**Student:** I have a life test to interpret. There are 12 laser modules, one in each of 12 KrF lithography sources. I want the mean life, and I would simply average the failure ages.

**Lecturer:** First state the test. The records below are made up for this exercise. All modules start new, and the sources fire in step, so every running module has the same age. Age is counted in million pulses (Mp) and treated as continuous. A failed module is not replaced. The test ends at failure number 6, a number fixed beforehand. Ages are rounded to the nearest 10 Mp.

| Failure | Recorded age (Mp) |
|---|---|
| 1 | 250 |
| 2 | 1520 |
| 3 | 1610 |
| 4 | 2670 |
| 5 | 3320 |
| 6 | 6030 |

**Student:** The average is 2570 Mp. What is wrong with that?

**Lecturer:** It leaves out the 6 survivors. Take as the model that modules fail independently, each with the constant hazard $1/\theta$ per unit of age. Then one life has density $e^{-t/\theta}/\theta$ and mean $\theta$, and a module survives past $t$ with probability $e^{-t/\theta}$. Our unknown is $\theta$.

Let $n$ modules start, and let $t_1<\dots<t_r$ be the ordered failure ages. There are $n!/(n-r)!$ ways to assign modules to the failures, so the joint density is

$$f=\frac{n!}{(n-r)!}\,\theta^{-r}e^{-T/\theta},\qquad T=\sum_{i=1}^{r}t_i+(n-r)\,t_r .$$

$T$ is the total age accumulated by failed and surviving modules together.

**Student:** So the survivors enter through $T$. And the estimate?

**Lecturer:** Differentiate the log-likelihood:

$$\frac{\partial \ln f}{\partial\theta}=-\frac r\theta+\frac{T}{\theta^2}=\frac{T-r\theta}{\theta^2}.$$

This is positive below $\theta=T/r$ and negative above it, so the maximum is at $\hat\theta=T/r$. Treating the records as exact for the moment, $T$ is 5.158 × 10⁴ Mp and $\hat\theta$ is 8600 Mp.

## From an estimate to an interval

**Student:** That rests on 6 failures. Why should I trust it?

**Lecturer:** Find the distribution of $T$. With $t_0=0$, define

$$D_i=(n-i+1)(t_i-t_{i-1}),\qquad i=1,\dots,r .$$

This is the age accumulated by all running modules between successive failures, so $\sum_i D_i=T$. The map from the $t_i$ to the $D_i$ is triangular, with determinant $n(n-1)\cdots(n-r+1)=n!/(n-r)!$. Dividing $f$ by it gives

$$g(D_1,\dots,D_r)=\prod_{i=1}^{r}\frac{e^{-D_i/\theta}}{\theta},\qquad D_i>0 .$$

The $D_i$ are therefore independent exponential variables, each with mean $\theta$.

**Student:** Does that also settle the quarrel about my average?

**Lecturer:** Yes. Since $t_i=\sum_{k\le i}D_k/(n-k+1)$, your average has expectation

$$\frac{\theta}{r}\sum_{k=1}^{r}\frac{r-k+1}{n-k+1}.$$

For $r<n$ every term of the sum is below 1, so the expectation is below $\theta$. Here it is 0.347 times $\theta$. By contrast, $T/r$ is the mean of the $D_i$, so its expectation is $\theta$ and its standard deviation is $\theta/\sqrt r$.

**Student:** Then I quote $\hat\theta\pm\hat\theta/\sqrt r$ and go home.

**Lecturer:** You can have an exact interval instead. The variable $u=T/\theta$ is a sum of $r$ independent exponentials of mean 1, so its density is $u^{r-1}e^{-u}/(r-1)!$. Substituting $x=2u$ gives

$$p(x)=\frac{x^{r-1}e^{-x/2}}{2^r(r-1)!},$$

which is the chi-square density with $2r$ degrees of freedom. Hence $2T/\theta\sim\chi^2_{2r}$.

**Student:** Why not $2n$? The survivors contributed age too.

**Lecturer:** Their age is already inside the $D_i$. There are $r$ of these, and each brings two degrees of freedom.

For the limits we need the upper tail of $u$:

$$Q_r(u)=e^{-u}\sum_{j=0}^{r-1}\frac{u^j}{j!}.$$

Its derivative telescopes to $-u^{r-1}e^{-u}/(r-1)!$, and $Q_r(0)=1$, as required. Put probability 0.025 in each tail. Solving $Q_r(u_-)=1-$0.025 and $Q_r(u_+)=$ 0.025 gives $u_-=$ 2.202 and $u_+=$ 11.67. Now invert the inequality:

$$u_-\le\frac T\theta\le u_+\quad\Longleftrightarrow\quad\frac{T}{u_+}\le\theta\le\frac{T}{u_-}.$$

The 95% interval runs from 4420 to 2.34 × 10⁴ Mp.

**Student:** It reaches much further up than down.

**Lecturer:** It extends 1.48 × 10⁴ Mp above the estimate and 4180 Mp below it. Your symmetric interval would hide that.

**Student:** So $\theta$ lies between those two numbers with probability 95%?

**Lecturer:** In this model $\theta$ is fixed and $T$ is random. The probability belongs to the procedure: before the test, the interval to be computed has that chance of covering $\theta$.

**Student:** Would the same procedure be exact if I stopped at a preset age $\tau$?

**Lecturer:** No. With probability $e^{-n\tau/\theta}>0$ there would be no failure, and then $T=n\tau$. A single value would carry positive probability, which a chi-square variable does not allow.

## How errors in the records carry through

**Student:** You called the interval exact, but the records are rounded.

**Lecturer:** Then carry the rounding through. Let the recorded ages be $t_i^*=t_i+e_i$ with $|e_i|\le h/2$, where $h$ is the rounding step, and let $T^*$ be the total computed from them. Then

$$T^*-T=\sum_{i=1}^{r-1}e_i+(n-r+1)\,e_r .$$

**Student:** So the last reading counts 7 times as much as any other?

**Lecturer:** Yes, because it also sets the age of every survivor. The weights add up to $(r-1)+(n-r+1)=n$, so

$$|T^*-T|\le\frac{nh}{2}.$$

The bound is 60 Mp. The estimate and both limits are proportional to the total, so each shifts by at most the fraction $nh/(2T^*)$ of its computed value, which is 0.12%. The relative standard deviation of $\hat\theta$ is $1/\sqrt r$, or 41%. The rounding bound is less than a hundredth of that.

**Student:** Less than a hundredth is still not zero.

**Lecturer:** Then widen the interval:

$$\frac{T^*-nh/2}{u_+}\le\theta\le\frac{T^*+nh/2}{u_-}.$$

It contains the interval that the unrounded ages would give, so its coverage is at least 95%. Its limits are 4415 and 2.345 × 10⁴ Mp.

**Student:** My planner wants something else: the chance that a new module survives 2000 Mp.

**Lecturer:** That is $S=e^{-m/\theta}$, with $m$ the planned age. Its derivative,

$$\frac{dS}{d\theta}=\frac{m}{\theta^2}e^{-m/\theta},$$

is positive, so $S$ rises with $\theta$. The limits for $\theta$ map directly to limits for $S$, and the coverage is unchanged. The estimate is 0.792, and the widened interval gives 0.636 to 0.918.

The limits for $S$ start together at $m=0$ and are furthest apart near 9100 Mp, well beyond your planner's 2000 Mp. The curves show $S=e^{-m/\theta}$ against the planned age, with $\theta$ held at the estimate, 8600 Mp, and at the widened limits, 4420 and 2.35 × 10⁴ Mp.

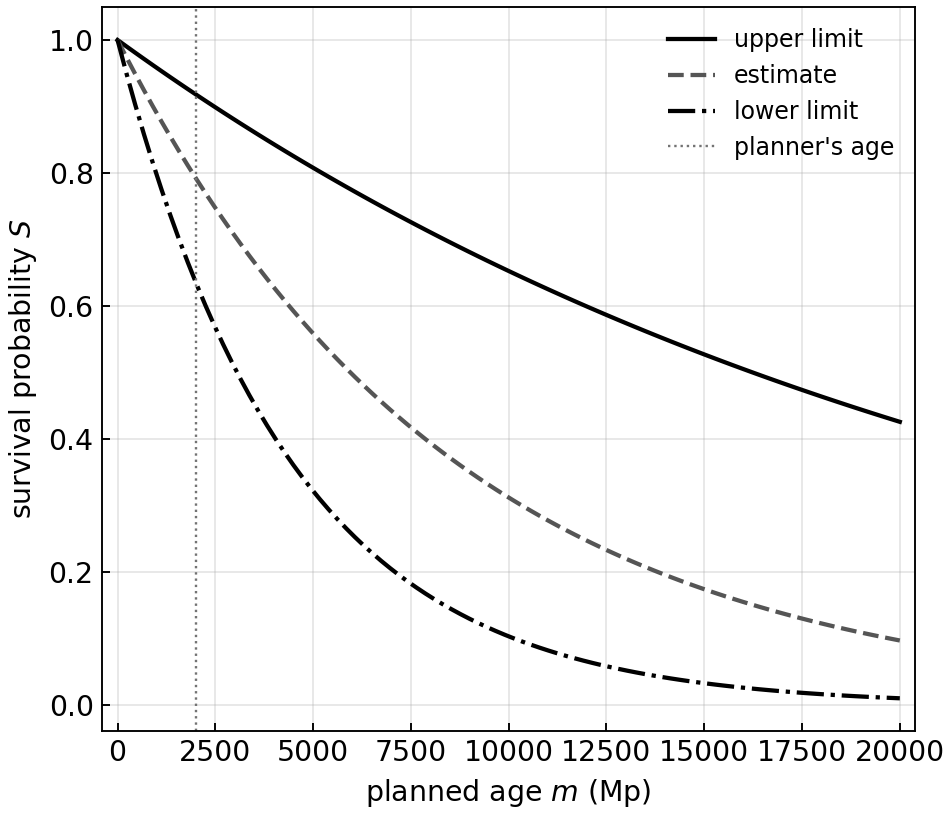

**Student:** So the answer is a mean life of 8600 Mp, with an interval from 4420 to 2.35 × 10⁴ Mp that allows for both chance and rounding.

**Lecturer:** Yes, under the premises we used: independent modules, constant hazard, a common starting age, and a stop at a failure number chosen beforehand.